## Fixed number of HfO2 traps per transistor: can I get trap number, step height and filling from means and variances?

I have threshold-shift data for small n-channel model transistors with an HfO2 gate oxide. The values are made for the exercise and rounded to two decimals. Group A was stressed for a short time, so I expect its electron traps to be weakly filled. Group B consists of different transistors, stressed for longer at the same bias. Each group has 5000 transistors, and each transistor was read once, without readout noise.

| Group | Mean shift (mV) | Sample variance (mV²) |
|---|---:|---:|
| A, short stress | 4.05 | 15.48 |
| B, longer stress | 23.92 | 66.65 |

My model gives every transistor the same number $M$ of traps, all empty before stress. After a given stress each trap is filled with the same probability $p$, independently of the others. A filled trap raises the threshold voltage by an independent, exponentially distributed step of mean $h$. $M$ and $h$ are the same in both groups.

What are $M$, $h$ and the two filling probabilities, and how do the errors in the data carry through? May I take $h$ as half the variance-to-mean ratio of group A? And would a Poisson-distributed number of traps fit as well?

---

## Answer

Plot the variance-to-mean ratio against the mean. In your model the points lie on a straight line: its intercept gives $h$ and its slope gives $M$.

### The line

Write the shift from one trap as $X=BZ$. Here $B$ is 1 with probability $p$ and 0 otherwise, and $Z$ is the exponential step, independent of $B$. Since $\langle Z\rangle=h$ and $\langle Z^2\rangle=2h^2$,

$$
\langle X\rangle=ph,\qquad
\operatorname{Var}X=2ph^2-p^2h^2=p(2-p)h^2 .
$$

The $M$ traps are independent, so their means and variances add:

$$
\mu=Mph,\qquad \sigma^2=Mp(2-p)h^2,\qquad
R\equiv\frac{\sigma^2}{\mu}=h(2-p).
$$

The ratio falls from $2h$ in the limit of weak filling to $h$ when every trap is filled. Substituting $p=\mu/(Mh)$ removes the unknown filling:

$$
R=2h-\frac{\mu}{M}.
$$

Group A alone can't fix the parameters. Its two data leave three unknowns, and $0\le p\le1$ confines $h$ merely to the interval from $R_A/2$ to $R_A$. Group B adds two data and one unknown, which closes the system.

### Solving for the parameters

The measured ratios are $R_A=$ 3.82 mV and $R_B=$ 2.79 mV. The line through the two points gives

$$
M=\frac{\mu_B-\mu_A}{R_A-R_B},\qquad
h=\frac12\left(R_A+\frac{\mu_A}{M}\right),\qquad
p_i=\frac{\mu_i}{Mh},
$$

where $i$ stands for A or B. Hence

- $M=$ 19.2, treated as a continuous parameter for now;
- $h=$ 2.02 mV;
- $p_A=$ 0.105 and $p_B=$ 0.618.

Both probabilities lie between 0 and 1, as the model requires. Four data determine four parameters, so the agreement with the four values is no independent test of the model.

### From sampling errors to errors of the line

Let $\delta$ denote the deviation of a sample value from its expectation, and let $n$ be the number of transistors in a group. I keep first order in these deviations, which gives variances to leading order in $1/n$.

A transistor's shift $x$ has the cumulant generating function

$$
K(t)=M\ln\left(1-p+\frac{p}{1-ht}\right),\qquad t<\frac1h .
$$

Its derivatives at $t=0$ are the cumulants. The first two are $\mu$ and $\kappa_2=\sigma^2$; the next two are

$$
\kappa_3=2Mp(3-3p+p^2)h^3,
$$

$$
\kappa_4=6Mp(4-6p+4p^2-p^3)h^4 .
$$

The sampling variances and covariance of the mean $\hat\mu$ and the sample variance $s^2$ are then

$$
\operatorname{Var}\hat\mu=\frac{\kappa_2}{n},\qquad
\operatorname{Var}s^2=\frac{\kappa_4+2\kappa_2^2}{n},\qquad
\operatorname{Cov}(\hat\mu,s^2)=\frac{\kappa_3}{n}.
$$

What moves the fitted line is the displacement of a point from the true line, measured along the $R$ axis:

$$
e=\delta R+\frac{\delta\mu}{M}
=\frac{\delta s^2-g\,\delta\mu}{\mu},\qquad
g=R-\frac{\mu}{M}=2h(1-p).
$$

Its variance follows from the three expressions above:

$$
\operatorname{Var}e=\frac{\kappa_4+2\kappa_2^2-2g\kappa_3+g^2\kappa_2}{n\mu^2}
=\frac{h^2}{n}\,v(p),
$$

$$
v(p)=2(2-p)^2+\frac{8-8p+8p^2-2p^3}{Mp}.
$$

The covariance with the mean is simpler, because the terms in $p$ cancel:

$$
\operatorname{Cov}(e,\hat\mu)=\frac{\kappa_3-g\kappa_2}{n\mu}=\frac{2h^2}{n}.
$$

### From the line to the parameters

Differentiating the slope and the intercept gives

$$
\delta\left(\frac1M\right)=\frac{e_A-e_B}{\mu_B-\mu_A},\qquad
2\,\delta h=\frac{\mu_B e_A-\mu_A e_B}{\mu_B-\mu_A}.
$$

The groups contain different transistors, so $e_A$ and $e_B$ are independent. With $\Delta=p_B-p_A$ and $\mu_B-\mu_A=Mh\Delta$, the relative standard errors are

$$
\frac{\sigma_M}{M}=\frac{\sqrt{v_A+v_B}}{\Delta\sqrt n},\qquad
\frac{\sigma_h}{h}=\frac{\sqrt{p_B^2v_A+p_A^2v_B}}{2\Delta\sqrt n}.
$$

For the filling probabilities, $\delta p_i/p_i=\delta\mu_i/\mu_i-\delta M/M-\delta h/h$. Inserting the two deviations gives

$$
\frac{\delta p_i}{p_i}=\frac{\delta\mu_i}{\mu_i}
+\frac{(2-p_B)e_A-(2-p_A)e_B}{2h\Delta}.
$$

Define the part shared by both groups as

$$
Q=\frac{(2-p_B)^2v_A+(2-p_A)^2v_B}{4\Delta^2}.
$$

With the covariance $2h^2/n$ included,

$$
\left(\frac{\sigma_{p_A}}{p_A}\right)^2=\frac1n\left[\frac{2-p_A}{Mp_A}+\frac{2(2-p_B)}{Mp_A\Delta}+Q\right],
$$

$$
\left(\frac{\sigma_{p_B}}{p_B}\right)^2=\frac1n\left[\frac{2-p_B}{Mp_B}-\frac{2(2-p_A)}{Mp_B\Delta}+Q\right].
$$

Evaluated at the inferred parameters, these formulas give

| Parameter | Estimate | Standard error |
|---|---:|---:|
| $M$ | 19.2 | 2.1 |
| $h$ (mV) | 2.02 | 0.057 |
| $p_A$ | 0.105 | 0.0091 |
| $p_B$ | 0.618 | 0.051 |

The number of traps is an integer. The integers within one standard error of the estimate run from 18 to 21.

**Rounding.** Each mean is uncertain by at most 0.005 mV and each variance by at most 0.005 mV² through rounding. The expression for $e$ then gives $|e_i|\le(r_v+g_i r_\mu)/\mu_i$, where $r_\mu$ and $r_v$ are those two bounds. To first order, the relative change of $M$ is at most $(|e_A|+|e_B|)/(h\Delta)$, which is 0.60 %. The relative sampling error of $M$ is 10.7 %, more than ten times as large.

### Is half the short-stress ratio good enough for $h$?

For group A the model gives

$$
\frac{R_A}{2}=h\left(1-\frac{p_A}{2}\right).
$$

Your shortcut yields 1.91 mV, which is 5.23 % below the fitted $h$. That shift exceeds the relative standard error of the fitted $h$, 2.81 %, so use the intercept here.

Weak filling brings the shortcut closer to $h$, but two weakly filled groups determine $M$ poorly. Suppose group B had reached a filling of just $2p_A$, with the same $M$, $h$ and $n$. Then $\Delta=p_A$, and the relative standard error of $M$ would be 58.7 % instead of 10.7 %. The longer stress supplies the separation $\Delta$ that the slope needs.

### Would a Poisson number of traps fit?

Let the number of traps $N$ vary between transistors as a Poisson variable of mean $\Lambda$, with everything else unchanged. The law of total variance gives

$$
\sigma^2=\Lambda p(2-p)h^2+\Lambda p^2h^2=2\Lambda ph^2,\qquad
\mu=\Lambda ph .
$$

The second term comes from the spread in $N$. It restores what saturation removes, so $R=2h$ at every filling, and the line is horizontal.

The plot below shows the ratio $R$ against the mean shift for both models, with $M=$ 19.2 and $h=$ 2.02 mV held fixed on the sloping line and the Poisson line drawn through the point of group A. The sloping line passes through both points by construction, while the horizontal one runs well above the point of group B.

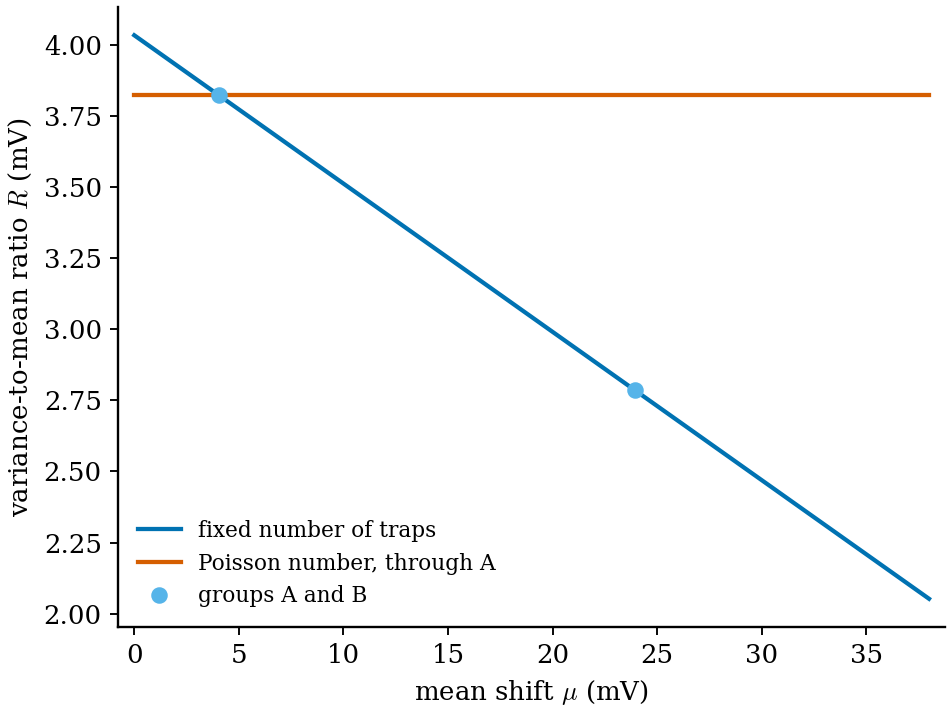

Group A alone would fit this model, with $h=R_A/2$. The pair of groups has to show equal ratios within sampling error. To find that error, note that the number of filled traps is Poisson with mean $\lambda=\mu/h$, so the cumulants are $\kappa_k=\lambda\,k!\,h^k$. For a horizontal line $g=R=2h$, and the variance formula for $e$ becomes

$$
\operatorname{Var}\hat R=\frac{h^2}{n}\left(8+\frac8\lambda\right)
=\frac{8h^2}{n}\left(1+\frac h\mu\right).
$$

This error grows with $h$. A weighted average of the two ratios gives an $h$ between $R_B/2$ and $R_A/2$, so the upper end yields the largest error and the most cautious test. Adding the variances of the two independent groups there gives a standard error of 0.122 mV for the difference. The observed $R_A-R_B$ is 1.04 mV, or 8.48 standard errors.

By a three-standard-error criterion, your data reject the Poisson model with constant $h$. The fixed-number model accounts for the drop through the filling of a finite set of traps. It also predicts the end point of the line: with all traps filled, the mean shift would be $Mh=$ 38.7 mV and the variance-to-mean ratio would be $h=$ 2.02 mV.